# Critical peel speed for picking up or printing a film

A film lies between a flexible stamp and a rigid substrate, and I peel the stamp away at a prescribed speed. If the stamp–film interface opens, the film stays on the substrate, which I call printing. If the film–substrate interface opens, the film leaves with the stamp, which I call pickup. To find the speed that separates the two outcomes, I calculate the energy that peeling supplies to each interface and compare it with the energy that each consumes.

## Premises and conventions

**P1. Geometry.** Stamp and film form a strip of width $b$, and nothing varies across the width. The substrate is flat, rigid and fixed, and the film does not tear. The $x$ axis lies in the substrate surface and points from the peel front toward the region already uncovered; the $y$ axis is the outward normal. After a length $a$ has been peeled, the front is at $x=-a$. The peel speed is the speed of this front, $v=da/dt>0$.

**P2. Load.** A grip pulls the free arm of the strip with a force $F$ along the fixed direction $\mathbf e=(\cos\theta,\sin\theta)$, with $0<\theta<\pi$, and applies no moment. The load per unit width is $f=F/b$.

**P3. Mechanics.** The arm is inextensible and elastic in bending. Its bending stiffness per unit width is $B=B_1$ when it consists of the stamp alone and $B=B_2$ when it carries the film. The attached part of the strip is flat and unstrained. The model has no inertia and no gravity. I consider steady peeling, in the limit where the peeled length of film is long compared with the bent region next to the front.

**P4. Upper interface.** Opening the stamp–film interface at speed $v$ consumes, per unit area, the release energy

$$\Gamma(v)=G_0\left[1+\left(\frac{v}{v_0}\right)^{n}\right],\tag{1}$$

with positive constants $G_0$, $v_0$ and $n$. All viscous loss in the stamp is assigned to a small zone that travels with the front and is counted in $\Gamma$. A crack in this interface is at rest when the energy supplied per unit area does not exceed $G_0$.

**P5. Lower interface.** Opening the film–substrate interface consumes an energy $G$ per unit area at any speed. A crack in this interface is at rest when the energy supplied per unit area is below $G$. I take $G>G_0$ unless I say otherwise. Neither $G$ nor the constants in Eq. (1) depend on the peel angle.

**P6. Choice of path.** Both interfaces contain a starter crack at the edge of the film, and I assign to each crack its steady-state driving force at the current load. The load rises from zero until one of the two fronts can advance at the prescribed speed. That leading front is the peel front, and it decides on which side the film ends up.

## Step 1. Potential energy of the arm

The two paths leave different arms behind the front, one with the film and one without, so I have to establish whether they have the same driving force at the same load. I work with a general $B$ and specialise afterwards.

Let $s$ be the arc length along the arm, measured from the front, and let $\varphi(s)$ be the angle between the arm and the $x$ axis. The arm joins the flat attached part without a kink, so $\varphi(0)=0$. Because it is inextensible, its length is $L=L_0+a$, where $L_0$ is the initial free length. With $\mathbf e_x$ the unit vector along $x$, the grip is at

$$\mathbf r=-a\,\mathbf e_x+\int_0^L(\cos\varphi,\sin\varphi)\,ds.\tag{2}$$

I introduce $\psi=\theta-\varphi$, the angle through which the arm has still to turn before it is parallel to the force. Projecting Eq. (2) on $\mathbf e$, and adding and subtracting $L$, gives

$$\mathbf r\cdot\mathbf e=-a\cos\theta+\int_0^L\cos\psi\,ds=L_0+a(1-\cos\theta)-\int_0^L(1-\cos\psi)\,ds.$$

The potential energy per unit width, $\Pi$, is the bending energy minus $f\,\mathbf r\cdot\mathbf e$. The curvature is $\varphi'=-\psi'$, where a prime denotes $d/ds$, and the bending energy per unit area is $\tfrac12B\psi'^2$. Therefore

$$\Pi=-fL_0-fa(1-\cos\theta)+E,\tag{3}$$

where

$$E=\int_0^L\left[\tfrac12B\psi'^2+f(1-\cos\psi)\right]ds.\tag{4}$$

The shape of the arm and its stiffness enter $\Pi$ through $E$.

## Step 2. Shape of the bend

Without inertia the arm is in equilibrium at each instant, so $\psi(s)$ makes $E$ stationary. The Euler–Lagrange equation of Eq. (4) is

$$B\psi''=f\sin\psi.$$

At the front $\psi(0)=\theta$. In the long-arm limit of P3 the far end is straight and parallel to the force, so $\psi\to0$ and $\psi'\to0$ as $s\to\infty$. I multiply the equation by $\psi'$ and integrate once, fixing the constant at the far end:

$$\tfrac12B\psi'^2=f(1-\cos\psi)=2f\sin^2\frac{\psi}{2}.\tag{5}$$

Since $\psi$ falls from $\theta$ to zero, I take the negative root,

$$\psi'=-\frac{2}{\lambda}\sin\frac{\psi}{2},\qquad \lambda=\sqrt{\frac{B}{f}}.\tag{6}$$

The variables separate. An antiderivative of $1/[2\sin(\psi/2)]$ is $\ln\tan(\psi/4)$, and the condition at the front then gives

$$\tan\frac{\psi}{4}=\tan\frac{\theta}{4}\;e^{-s/\lambda}.\tag{7}$$

The bend thus decays over the length $\lambda$, and the limit in P3 means $a/\lambda\to\infty$.

By Eq. (5) the two terms in the integrand of Eq. (4) are equal, so their sum is $B\psi'^2$. I change the integration variable from $s$ to $\psi$ with Eq. (6):

$$E=\int_0^\infty B\psi'^2\,ds=\frac{2B}{\lambda}\int_0^\theta\sin\frac{\psi}{2}\,d\psi=4\sqrt{Bf}\left(1-\cos\frac{\theta}{2}\right).\tag{8}$$

This expression does not contain $a$. At constant load the bend travels with the front and keeps its shape and its energy.

## Step 3. Driving force

The energy release rate $J$ is the decrease of potential energy per unit area of newly opened interface, at fixed load. From Eqs. (3) and (8),

$$J=-\left(\frac{\partial\Pi}{\partial a}\right)_f=f(1-\cos\theta)=\frac{F}{b}(1-\cos\theta).\tag{9}$$

The stiffness has dropped out. Setting $s=0$ in Eq. (5) shows how: $J$ equals $\tfrac12B\psi'(0)^2$, the bending energy per unit area at the front, and a stiffer arm has a smaller curvature there in just the proportion that keeps this product fixed. Equation (9) therefore holds for $B_1$ and for $B_2$, and at a given load **both interfaces have the same driving force**.

In steady peeling the energy released equals the energy consumed. Advancing at speed $v$ along the upper or the lower interface thus requires, respectively,

$$F_{\mathrm{print}}=\frac{b\,\Gamma(v)}{1-\cos\theta},\qquad F_{\mathrm{pick}}=\frac{b\,G}{1-\cos\theta}.\tag{10}$$

The geometric factor is the same in both, so comparing the forces amounts to comparing $\Gamma(v)$ with $G$.

## Step 4. The crossing speed

Differentiating Eq. (1) gives

$$\frac{d\Gamma}{dv}=\frac{nG_0}{v_0}\left(\frac{v}{v_0}\right)^{n-1}>0\qquad(v>0).$$

Hence $\Gamma$ is continuous and strictly increasing. It tends to $G_0$ as $v\to0$ and grows without bound as $v\to\infty$. By the intermediate value theorem it takes the value $G>G_0$ at some speed $v_c$, and by monotonicity that speed is unique. The condition $\Gamma(v_c)=G$ reads

$$\left(\frac{v_c}{v_0}\right)^n=\frac{G}{G_0}-1.$$

The right side is positive, so I can take its positive $n$th root:

$$\boxed{v_c=v_0\left(\frac{G}{G_0}-1\right)^{1/n}}\tag{11}$$

Monotonicity also fixes the order on either side: $\Gamma(v)<G$ for $v<v_c$, and $\Gamma(v)>G$ for $v>v_c$.

## Step 5. Which interface opens

I now raise the load from zero, as P6 prescribes, and follow $J$.

**Slow peeling, $v<v_c$.** The driving force reaches $\Gamma(v)$ before it reaches $G$. The upper front then advances at the prescribed speed, and the load stops rising. The lower crack has $J=\Gamma(v)<G$ and is at rest by P5. The film stays on the substrate and is printed.

**Fast peeling, $v>v_c$.** The driving force reaches $G$ before it reaches $\Gamma(v)$. The lower front can then advance at any speed, including the prescribed one, and the load stops rising. Because $G>G_0$, the upper crack is above its threshold too, so I have to check that it does not lead. At $J=G$ its speed $u$ obeys $\Gamma(u)=G$, which gives $u=v_c<v$. The lower front outruns it, and the film is picked up.

**At $v=v_c$** the two forces in Eq. (10) coincide, and the premises select neither path.

Under P1–P6, then, pickup takes place for peel speeds above $v_c$ and printing for speeds below it. The speed $v_c$ is the speed that the upper crack attains at the largest driving force the lower interface can bear.

If instead $G\le G_0$, Eq. (1) gives $\Gamma(v)>G_0\ge G$ for every $v>0$. The film is then picked up at every speed, so $G>G_0$ is necessary for printing.

## Consequences

**Peel force.** The path taken is the one with the smaller force in Eq. (10), so

$$F(v)=\frac{b}{1-\cos\theta}\,\min\{\Gamma(v),\,G\}.\tag{12}$$

The force rises with speed throughout the printing range and is constant throughout the pickup range. The angle and the width scale this force, but they do not appear in Eq. (11).

**Speed of the grip.** I rewrite Eq. (2) as $\mathbf r=-a\,\mathbf e_x+L\,\mathbf e+\int_0^L[(\cos\varphi,\sin\varphi)-\mathbf e]\,ds$. By Eq. (7) the last integral converges to a constant in the long-arm limit. Since $dL/dt=v$, the grip velocity and its magnitude are

$$\frac{d\mathbf r}{dt}=v\,(\cos\theta-1,\ \sin\theta),\qquad V=2v\sin\frac{\theta}{2}.\tag{13}$$

A threshold stated as a grip speed, $V_c=2v_c\sin(\theta/2)$, therefore depends on the angle.

**Sensitivity to adhesion.** The logarithmic derivative of Eq. (11), at fixed $G_0$, $v_0$ and $n$, is

$$S=\frac{\partial\ln v_c}{\partial\ln G}=\frac{G}{n\,(G-G_0)}.\tag{14}$$

It exceeds $1/n$ and diverges as $G$ approaches $G_0$ from above. Because $v_c$ depends on the two energies through their ratio, the logarithmic derivative with respect to $G_0$ is $-S$.

## Numerical illustration: boron nitride released onto graphene

I bring a boron nitride flake, carried on a stamp, into contact with graphene and peel the stamp off. The graphene is taken to be fixed to a rigid support, so it acts as the substrate of P1. The flake and the strip are 100 µm wide, the flake is 200 µm long, and the peel angle is $\theta=\pi/2$, for which $1-\cos\theta=1$.

All material parameters here are assumed values of a model system, and the results belong to that model. For the stamp–flake interface I assume $G_0$ = 0.05 J/m², $v_0$ = 0.1 mm/s and $n$ = 0.6. For the flake–graphene interface I assume $G$ = 0.2 J/m². For the arm I assume $B_1$ = 2 × 10⁻¹² N m and $B_2$ = 3 × 10⁻¹² N m.

The ratio $G/G_0$ is 4.0, so a printing range exists, and Eq. (11) gives

$v_c$ = **0.624 mm/s**.

By Eq. (13) the corresponding grip speed is 0.883 mm/s. Equation (14) gives $S$ = 2.22, so a small relative error in the flake–graphene adhesion produces a relative error in $v_c$ more than twice as large.

Which interface opens at a given peel speed? The plot compares the release energy $\Gamma(v)$, for $G_0$ = 0.05 J/m², $v_0$ = 0.1 mm/s and $n$ = 0.6, with the flake–graphene adhesion $G$ = 0.2 J/m². The driving force $J$ is the smaller of the two: it rises with $\Gamma(v)$ below $v_c$ = 0.624 mm/s, where the flake is printed, and stays at $G$ above that speed, where the flake is picked up.

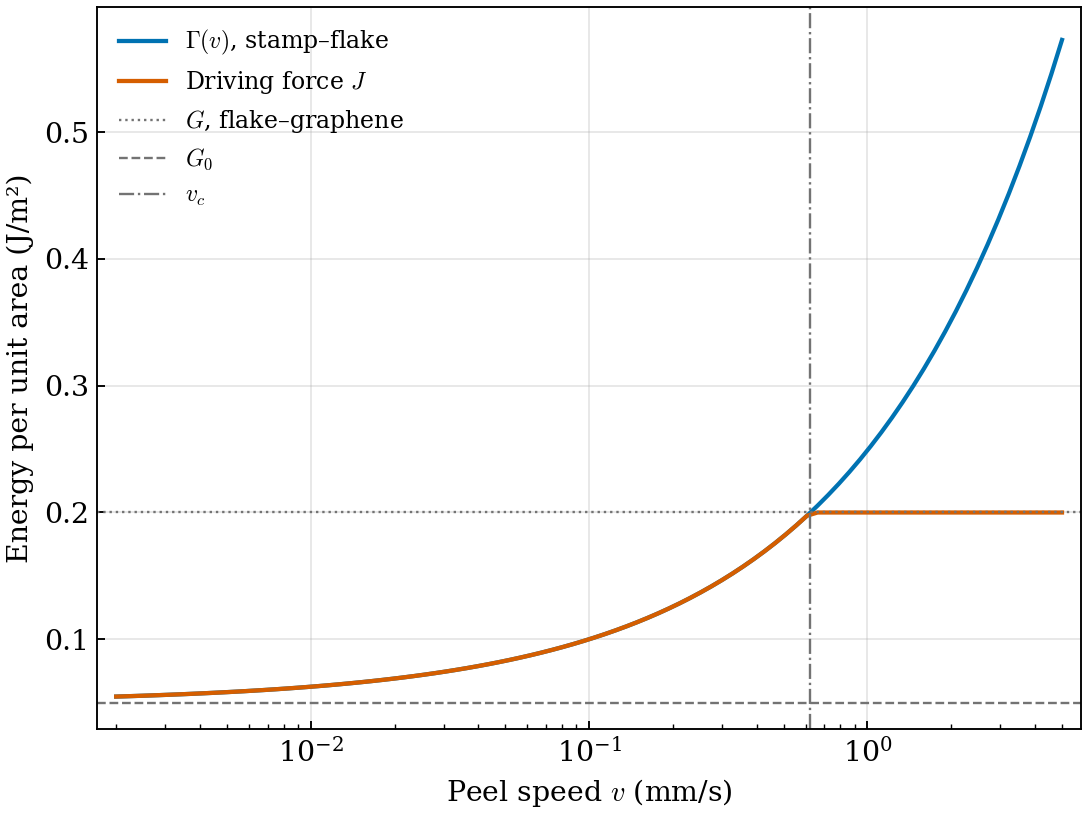

I evaluate one peel on each side of the threshold, using Eqs. (1), (6), (9) and (12):

| Quantity | Slow peel | Fast peel |
|---|---|---|
| Peel speed $v$ (mm/s) | 0.02 | 2 |
| Release energy $\Gamma(v)$ (J/m²) | 0.0690 | 0.352 |
| Driving force $J$ (J/m²) | 0.0690 | 0.200 |
| Peel force $F$ (N) | 6.90 × 10⁻⁶ | 2.00 × 10⁻⁵ |
| Bend length $\lambda$ (µm) | 5.38 | 3.87 |
| Interface that opens | stamp–flake | flake–graphene |
| Outcome | flake printed | flake picked up |

In both cases the flake is more than 30 bend lengths long, and I apply the steady state of P3 along its whole length. In the fast peel the stamp–flake interface would need 1.76 times the driving force that the flake–graphene interface can bear, and the flake leaves with the stamp. To release the flake, the front has to take longer than 0.320 s, the flake length divided by $v_c$, to cross it. The slow peel takes 10 s, loads the flake–graphene interface to a fraction 0.345 of its adhesion energy, and leaves the boron nitride on the graphene.